\section*{Three changes to a switching pulse}

\textbf{Lecturer.} Take a model of a polycrystalline Hf$_{1/2}$Zr$_{1/2}$O$_2$ capacitor. It has many independent regions with equal shares of the switchable polarisation, all initially pointing against the field of a rectangular pulse. Each region flips abruptly at its own time $\tau$ after the pulse begins, and stays flipped. With times measured in one fixed unit, $\log_{10}\tau$ has a Lorentzian distribution with centre $\log_{10}t_1$ and half-width at half-maximum $w$, counted in decades.

The pulse has length $t=$ 1000 ns and amplitude $V=$ 3 V, across a film of thickness $d=$ 10 nm. The assumed parameters are $t_1=$ 100 ns and $w=$ 0.5. How does the switched fraction $p$ respond if we
\begin{itemize}
\item[(a)] lengthen the pulse to 10000 ns,
\item[(b)] double $w$ at fixed $t_1$, or
\item[(c)] lower the amplitude to 2.5 V?
\end{itemize}
Each change starts from the original state.

\textbf{Student.} First I need $p$. The flipped regions are those with $\tau\le t$, so with $u=\log_{10}(t/t_1)$ I integrate the distribution up to $u$:
\begin{equation}
p=\int_{-\infty}^{u}\frac{1}{\pi}\,\frac{w}{x^2+w^2}\,dx
=\frac12+\frac1\pi\arctan\frac{u}{w}.
\end{equation}

\textbf{Lecturer.} Its slope is
\begin{equation}
\frac{\partial p}{\partial u}=\frac{w}{\pi(u^2+w^2)},
\end{equation}
which is greatest at $u=0$, where it equals $1/(\pi w)$ per decade. Our pulse has $u=1$, which gives $p=$ 0.852.

\subsection*{(a) A longer pulse}

\textbf{Student.} The greatest slope is 0.637 per decade, and I add one decade. Why not add that number to $p$?

\textbf{Lecturer.} The sum would exceed 1. That slope belongs to $t=t_1$, and you start one decade later. For $u>0$ the slope falls as $u$ grows, so the gain over this decade lies between the slopes at its two ends, 0.0374 and 0.127. The sign is positive and the size is bounded before any arctangent is evaluated.

\textbf{Student.} And the calculation gives $p=$ 0.922, a gain of 0.0696. That is inside the bounds.

\subsection*{(b) A broader distribution}

\textbf{Student.} A broader distribution moves some regions to shorter times. Shouldn't $p$ rise?

\textbf{Lecturer.} Follow individual regions. Write $\log_{10}(\tau/t_1)=w\xi$ and keep each region's $\xi$ fixed. Doubling $w$ moves the early regions earlier, but those with $\tau<t_1$ had already flipped within our pulse. It moves the late regions later, and some of them now miss the end of the pulse. So $p$ falls.

For the size, $u/w$ drops from 2 to 1. Since $\arctan 1=\pi/4$, the new fraction is $3/4$.

\textbf{Student.} So the loss is 0.102. Would a pulse shorter than $t_1$ lose as well?

\textbf{Lecturer.} Differentiate at fixed $u$:
\begin{equation}
\frac{\partial p}{\partial w}=-\frac{u}{\pi(u^2+w^2)}.
\end{equation}
For $t<t_1$ we have $u<0$, and broadening raises $p$. At $t=t_1$ it leaves $p=1/2$ unchanged.

\subsection*{(c) A lower voltage}

\textbf{Student.} Voltage doesn't appear in the formula for $p$.

\textbf{Lecturer.} It enters through $t_1$, and we need a premise for that. Assume $\tau=\tau_\infty\exp(E_a/E)$ with a uniform field $E=V/d$. The assumed activation field $E_a=$ 3 V/nm is common to all regions, while $\tau_\infty$ differs between them.

\textbf{Student.} Then why doesn't $w$ change too?

\textbf{Lecturer.} Because the change from $V$ to $V'$ multiplies every $\tau$ by the same factor. The whole distribution shifts by
\begin{equation}
\delta=\frac{E_a d}{\ln 10}\left(\frac1{V'}-\frac1V\right)
\end{equation}
decades, with its shape preserved. For $V'<V$ the shift is positive, $u$ becomes $u-\delta$, and $p$ falls. Here $\delta=$ 0.869, less than the one decade by which the pulse outlasted $t_1$. The pulse therefore still ends after the new centre, and $p$ stays above $1/2$.

\textbf{Student.} I calculate $p=$ 0.582, a loss of 0.271. To recover the original fraction at the lower voltage, I must restore $u$, so I lengthen the pulse by the factor $10^{\delta}=$ 7.39.

The pulse length $t$ is varied on a logarithmic axis, and $p$ is plotted for the original state ($w=$ 0.5, $V=$ 3 V), for doubled $w$ at the same voltage, and for 2.5 V at the original $w$; $d=$ 10 nm, $E_a=$ 3 V/nm and the original centre $t_1=$ 100 ns are held fixed. Doubling $w$ flattens the curve about the point $p=1/2$ at $t=t_1$, so it raises $p$ for shorter pulses and lowers it for longer ones. Lowering the voltage moves the whole curve to longer times with its shape unchanged.

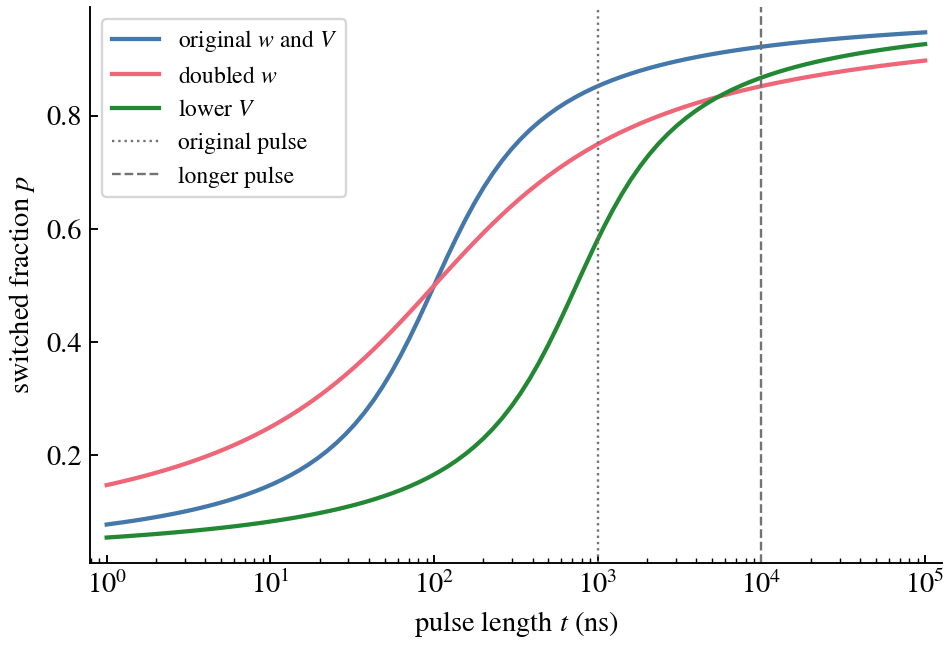

\subsection*{A fixed target instead of a fixed pulse}

\textbf{Student.} Suppose I return to the original voltage and demand $p=$ 0.9. If $w$ doubles, does the required time double?

\textbf{Lecturer.} Invert the result for a target fraction $f$ between 0 and 1:
\begin{equation}
\frac{t_f}{t_1}=10^{\,w\tan[\pi(f-1/2)]}.
\end{equation}
Doubling $w$ doubles the exponent, so it squares the ratio $t_f/t_1$. For your target the ratio grows from 34.58 to 1196. The width multiplies the logarithm of the time ratio, not the time itself.